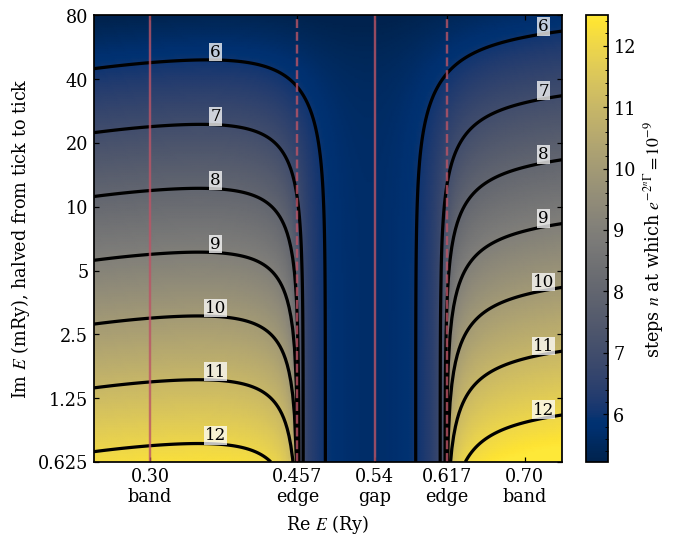

Take electrons in empty space and divide the space into layers 4 bohr thick. Now put an attractive delta-function plane of strength $-0.3$ Ry bohr at every boundary. The map belongs to this second system, a one-channel model at normal incidence. Empty space is the limit to hold against it.

The task is the same in both: find the surface Green function of a half-infinite stack by decimation. Each step eliminates every second layer, so $n$ steps account for $2^n$ layers. What is missing is a wave that travels down to the cut and back, which leaves an error of about $e^{-2^n\Gamma}$, where $\Gamma$ is the round-trip decay per layer. The map shows the $n$ that brings this factor to $10^{-9}$. It sets the prefactor to one, and a real calculation rounds up to whole steps.

**One vertical line: absorption**

In empty space, an energy $E+i\eta$ gives the wave number $k=\sqrt{E+i\eta}$ (Rydberg units, $\hbar=1$). For small $\eta$ and layer thickness $d$,

$$\Gamma = 2d\,\operatorname{Im}k \simeq \frac{\eta d}{\sqrt E}.$$

Halving $\eta$ halves $\Gamma$, and one more doubling of the stack makes up for it. Go down the solid line at 0.30 Ry: from each tick to the next, you cross one contour. This rule carries over from empty space unchanged.

Even the numbers nearly carry over. Contour 10 means $\Gamma=20.72/1024=0.0202$, which empty space reaches at $\eta=0.0202\times0.548/4$ Ry, or 2.8 mRy. Mark that height on the line at 0.30 Ry. The drawn contour passes within a fifth of a tick interval of it.

**One contour: velocity**

Inside a band, the free formula needs only one replacement. With the group velocity $v$, the round trip through one layer takes a time $2d/v$, so $\Gamma\simeq2d\eta/v$. Along a contour $\Gamma$ is fixed, and therefore

$$v\simeq\frac{2d\,\eta}{\Gamma}.$$

Away from the edges and at small $\eta$, each contour is thus a graph of the group velocity against energy, on a logarithmic scale. The contours repeat one shape because they all plot the same $v(E)$.

In empty space $v=2\sqrt E$, and every contour would climb steadily across the whole frame. In the left band, the contours climb, crest and then fall. The crest marks the fastest electrons of the part of the band shown. On contour 10 it lies near 3 mRy, which gives $v\approx8\times0.003/0.0202\approx1.2$ Ry bohr. Read the energy below the crest and double its square root: a free electron there has almost the same speed. The planes change the velocity far more strongly towards the edge, where reflections from successive planes add up.

**The dashed lines: Bragg reflection**

Empty space has no edges, but it already contains the position of one. A free wave with $k=\pi/d$ has energy $(\pi/4)^2=0.617$ Ry, exactly the upper dashed line. The standing wave at this energy can place its nodes on the planes, where a delta function cannot act on it. Stronger attraction would leave this edge in place and widen the gap downwards.

The other standing wave has its maxima on the planes and is pulled down. Nearly-free-electron theory gives the size of the effect: the Fourier component of the potential is $V_G=-0.3/4=-0.075$ Ry, so the gap should be $2|V_G|=0.15$ Ry. The dashed lines are 0.16 Ry apart.

At the edges the rule of one step per halving changes. Here $v\to0$, and for small $\eta$ the decay follows $\Gamma\propto\sqrt\eta$: an extra step now corresponds to a fourfold reduction of $\eta$. Follow the left dashed line from contour 6 down to contour 7. The descent is already well over one tick interval, on its way to the two intervals of the small-$\eta$ law.

**The dark column: decay without absorption**

Between the edges, the comparison with a travelling free electron breaks down. The contours turn vertical, so lowering $\eta$ further costs practically nothing. The wave decays because it is reflected, even when nothing absorbs it.

The nearly-free-electron picture still predicts how fast. In the middle of its gap,

$$\operatorname{Im}k=\frac{|V_G|}{2\pi/d}=\frac{0.075}{1.571}=0.0477\ \text{bohr}^{-1},$$

so $\Gamma=8\times0.0477=0.382$ and $n=\log_2(20.72/0.382)=5.8$. That is just below the number on the contour enclosing the dark column. At 0.54 Ry, empty space would need $\eta\approx59$ mRy merely to reach contour 6.

Now compare the solid lines at 0.30 and 0.54 Ry along the bottom of the frame. Their colours differ by more than six steps. Since each step doubles the stack, the band energy needs more than $2^6=64$ times as many layers as the gap energy, at the same $\eta$ and for the same target.